# Ac conductivity of a hopping solid with a flat barrier distribution

**Problem.** Independent carriers hop in a disordered solid whose barriers are uniformly distributed. In the continuous-time random walk (CTRW) approximation, derive the conductivity $\sigma(\omega)$ in the limit of a wide distribution. Find the dielectric strength $\Delta\varepsilon$ and the angular frequency $\omega_m$ of the loss peak, and deduce the Barton–Nakajima–Namikawa (BNN) relation between $\sigma_0=\sigma(0)$, $\Delta\varepsilon$ and $\omega_m$. Evaluate the result for a model amorphous oxide film at 300 K and 450 K.

## Premises and conventions

Fields vary as $e^{+i\omega t}$, and $\ln$ is the principal branch. The symbol $\sigma$ denotes the hopping contribution; the host adds a constant permittivity, which drops out of $\Delta\varepsilon$ and of the loss.

1. The carriers have density $n$ and charge $e$, and do not interact. Linear response gives, with $s=i\omega$,
$$\sigma=\frac{ne^2}{k_BT}\,\frac{s^2}{2}\int_0^\infty e^{-st}\langle\Delta x^2(t)\rangle\,dt .$$
The integral is evaluated for $\mathrm{Re}\,s>0$ and continued to $s=i\omega$.
2. Jumps have length $a$ and independent, isotropic directions.
3. A barrier $E$ gives the jump rate $\gamma=\gamma_0e^{-E/k_BT}$. The barriers are uniformly distributed on $0\le E\le E_m$.
4. CTRW approximation: a new barrier is drawn independently for every wait, and the first wait after $t=0$ has the same distribution as the later ones.

Define
$$\gamma_{\min}=\gamma_0e^{-E_m/k_BT},\quad \tau=\frac1{\gamma_{\min}},\quad \Lambda=\frac{E_m}{k_BT},\quad r=e^{-\Lambda},\quad K=\frac{ne^2a^2}{6k_BT}.$$

## Step 1: conductivity of the random walk

For a given rate the waiting-time density is $\gamma e^{-\gamma t}$. Averaging its Laplace transform over the barriers gives
$$\tilde\psi(s)=\left\langle\frac{\gamma}{\gamma+s}\right\rangle=1-sQ(s),\qquad Q(s)=\left\langle\frac1{\gamma+s}\right\rangle .$$

At least $k$ jumps have occurred by time $t$ if the sum of the first $k$ waits does not exceed $t$. The transform of this probability is $\tilde\psi^k/s$. The mean number of jumps is the sum of these probabilities over $k\ge1$, so its transform is
$$\sum_{k=1}^\infty\frac{\tilde\psi^k}{s}=\frac{\tilde\psi}{s(1-\tilde\psi)} .$$

Different jumps are uncorrelated, and each contributes $a^2/3$ to $\langle\Delta x^2\rangle$. Premise 1 therefore gives
$$\sigma=K\,\frac{s\tilde\psi}{1-\tilde\psi}=K\left[\frac1{Q(s)}-s\right].$$

For $\mathrm{Re}\,s\ge0$ every term averaged in $Q$ has a positive real part. Hence $Q\ne0$, and the continuation to $s=i\omega$ is allowed.

## Step 2: average over the flat distribution

Put $z=s\tau$ and $w=\ln(\gamma/\gamma_{\min})$. Since $w$ is linear in $E$, it is uniform on $0\le w\le\Lambda$. Thus
$$Q=\frac{\tau}{\Lambda}\int_0^\Lambda\frac{dw}{e^w+z}
=\frac{\tau}{\Lambda z}\Big[w-\ln(e^w+z)\Big]_0^\Lambda
=\frac{\tau}{\Lambda z}\ln\frac{1+z}{1+rz}.$$

Insertion into Step 1 gives
$$\sigma=\frac K\tau\left[\frac{\Lambda z}{\ln\frac{1+z}{1+rz}}-z\right].$$

As $z\to0$ the logarithm tends to $(1-r)z$, so
$$\sigma_0=\frac{K\Lambda}{\tau(1-r)} .$$

Division by $\sigma_0$ yields the finite-width result
$$\frac{\sigma}{\sigma_0}=(1-r)\left[\frac{z}{\ln\frac{1+z}{1+rz}}-\frac z\Lambda\right].\tag{1}$$

Now let $\Lambda\to\infty$ at fixed $z=i\omega\tau$. Then $r\to0$ and $z/\Lambda\to0$, which leaves
$$\boxed{\sigma(\omega)=\sigma_0\,\frac{i\omega\tau}{\ln(1+i\omega\tau)}}\tag{2}$$

## Step 3: dielectric strength

After subtraction of the dc conduction, the hopping permittivity $\varepsilon'-i\varepsilon''$ satisfies
$$\varepsilon_0(\varepsilon'-i\varepsilon'')=\frac{\sigma-\sigma_0}{i\omega}=\sigma_0\tau\,G(i\omega\tau),\qquad G(z)=\frac1{\ln(1+z)}-\frac1z .$$

For small $z$, $\ln(1+z)=z-z^2/2+\dots$, hence $1/\ln(1+z)=1/z+1/2+\dots$ and $G(0)=1/2$. For $|z|\to\infty$, $G\to0$. The difference between the low- and high-frequency permittivities is therefore
$$\boxed{\varepsilon_0\Delta\varepsilon=\tfrac12\sigma_0\tau}\tag{3}$$

## Step 4: the loss has one peak

Write $x=\omega\tau$, $L=\tfrac12\ln(1+x^2)$ and $\theta=\arctan x$, so that $\ln(1+ix)=L+i\theta$. Then $\varepsilon_0\varepsilon''=\sigma_0\tau\,g(x)$ with
$$g(x)=-\mathrm{Im}\,G(ix)=\frac{\theta}{L^2+\theta^2}-\frac1x .$$

To count the maxima, apply Cauchy's theorem to $G$ in the plane cut along $z<-1$. The only zero of $\ln(1+z)$ is at $z=0$, where the pole of $1/\ln(1+z)$ is cancelled by $-1/z$. The large circle contributes nothing because $G\to0$ there, and the small circle around $z=-1$ contributes nothing because $G$ is bounded there.

On the two sides of the cut, at $z=-u\pm i0$, the logarithm is $\ln(u-1)\pm i\pi$. The jump of $G$ from below to above is
$$-\frac{2\pi i}{\ln^2(u-1)+\pi^2},$$
and Cauchy's formula becomes
$$G(z)=\int_1^\infty\frac{\rho(u)}{u+z}\,du,\qquad \rho(u)=\frac1{\ln^2(u-1)+\pi^2}.$$

Set $z=ix$, take minus the imaginary part, and substitute $u=e^v$:
$$g(x)=\int_1^\infty\frac{x\,\rho(u)}{u^2+x^2}\,du=\frac12\int_0^\infty\rho(e^v)\,\mathrm{sech}(\ln x-v)\,dv .$$

This is a convolution in the variable $\ln x$. The function $\rho(e^v)$ is integrable; it rises up to $e^v=2$ and falls afterwards, so it is unimodal. The function $\mathrm{sech}$ is integrable and log-concave, since $(\ln\mathrm{sech}\,v)''=-\mathrm{sech}^2v<0$. By Ibragimov's theorem, the convolution of an integrable unimodal function with an integrable log-concave one is unimodal. Because $g$ is analytic and not constant, it has no flat top. The loss thus has one maximum.

## Step 5: peak position and BNN relation

With $L'=x/(1+x^2)$ and $\theta'=1/(1+x^2)$,
$$g'(x)=\frac1{x^2}-\frac{\theta^2+2xL\theta-L^2}{(1+x^2)(L^2+\theta^2)^2}.$$

The condition $g'(x_m)=0$ reads
$$x_m^2\left(\theta^2+2x_mL\theta-L^2\right)=(1+x_m^2)(L^2+\theta^2)^2,$$
with $L$ and $\theta$ taken at $x_m$. Since $g'(3)>0$ and $g'(7)<0$, the maximum lies between these points. Numerical solution gives

$$\omega_m\tau=x_m=$$ 4.71

Equation (3) gives $\sigma_0=2\varepsilon_0\Delta\varepsilon/\tau$, and $1/\tau=\omega_m/x_m$. Therefore
$$\boxed{\sigma_0=p\,\varepsilon_0\Delta\varepsilon\,\omega_m,\qquad p=\frac2{x_m}}\tag{4}$$

with $p$ = 0.425. The density, jump length and attempt rate have cancelled: in the wide limit $p$ is a pure number.

The plot below shows the hopping permittivity $\varepsilon'$ and the loss $\varepsilon''$ in the wide limit, both in units of $\sigma_0\tau/\varepsilon_0$, against $\omega\tau$. The permittivity falls from its low-frequency value 1/2, which is the dielectric strength (3), while the loss passes through its single maximum at $\omega\tau$ = 4.71. The loss peak is asymmetric on the logarithmic frequency axis, with the longer tail towards high frequencies.

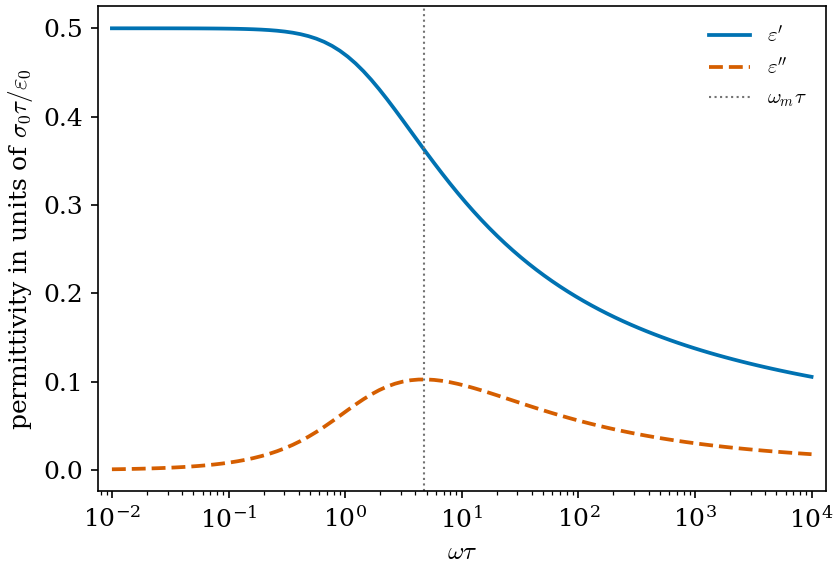

## Step 6: correction for a finite width

Expanding (1) to first order in $z$ gives
$$\frac{\sigma}{\sigma_0}=1+z\left[\frac{1+r}2-\frac{1-r}\Lambda\right]+\dots$$

At high frequency (1) tends to a constant, so $(\sigma-\sigma_0)/(i\omega)\to0$. The finite-width strength is consequently
$$\varepsilon_0\Delta\varepsilon_\Lambda=\sigma_0\tau\left[\frac{1+r}2-\frac{1-r}\Lambda\right].\tag{5}$$

The term $-z/\Lambda$ in (1) is imaginary at $z=i\omega\tau$ and does not affect the loss. If $r$ is dropped but $1/\Lambda$ is kept, $x_m$ is unchanged and
$$p_\Lambda=\frac{p}{1-2/\Lambda}.\tag{6}$$

A finite width with $\Lambda>2$ thus raises the BNN coefficient.

## Numerical illustration: a model amorphous oxide film

The film is a model system with these assumed parameters: carrier density $n$ = 10¹⁹ cm$^{-3}$, jump length $a$ = 0.5 nm, attempt rate $\gamma_0$ = 10¹³ s$^{-1}$ and largest barrier $E_m$ = 0.8 eV. Each carrier has one elementary charge.

| Quantity | 300 K | 450 K |
|---|---:|---:|
| $\Lambda=E_m/k_BT$ | 30.9 | 20.6 |
| $\tau$ (s) | 2.75 | 9.11 × 10⁻⁵ |
| $\sigma_0$ (S/m) | 2.91 × 10⁻¹¹ | 3.90 × 10⁻⁷ |
| $\omega_m/2\pi$ (Hz) | 0.272 | 8220 |
| $\Delta\varepsilon$, wide limit (3) | 4.51 | 2.01 |
| $\Delta\varepsilon_\Lambda$, finite width (5) | 4.22 | 1.81 |
| $p$, wide limit (4) | 0.425 | 0.425 |
| $p_\Lambda$, finite width (6) | 0.454 | 0.470 |

From the lower to the higher temperature, $\sigma_0$ grows by a factor of 1.34 × 10⁴ and $\omega_m$ by a factor of 3.02 × 10⁴. Their quotient $\sigma_0/\omega_m=p\,\varepsilon_0\Delta\varepsilon$ changes by a factor of 0.444. This follows from $\sigma_0\tau=K\Lambda/(1-r)$: both $K$ and $\Lambda$ vary as $1/T$, so with $r$ dropped the quotient varies as $1/T^2$. The Arrhenius factor $e^{-E_m/k_BT}$ is common to $\sigma_0$ and $\omega_m$ and cancels, as the BNN relation requires.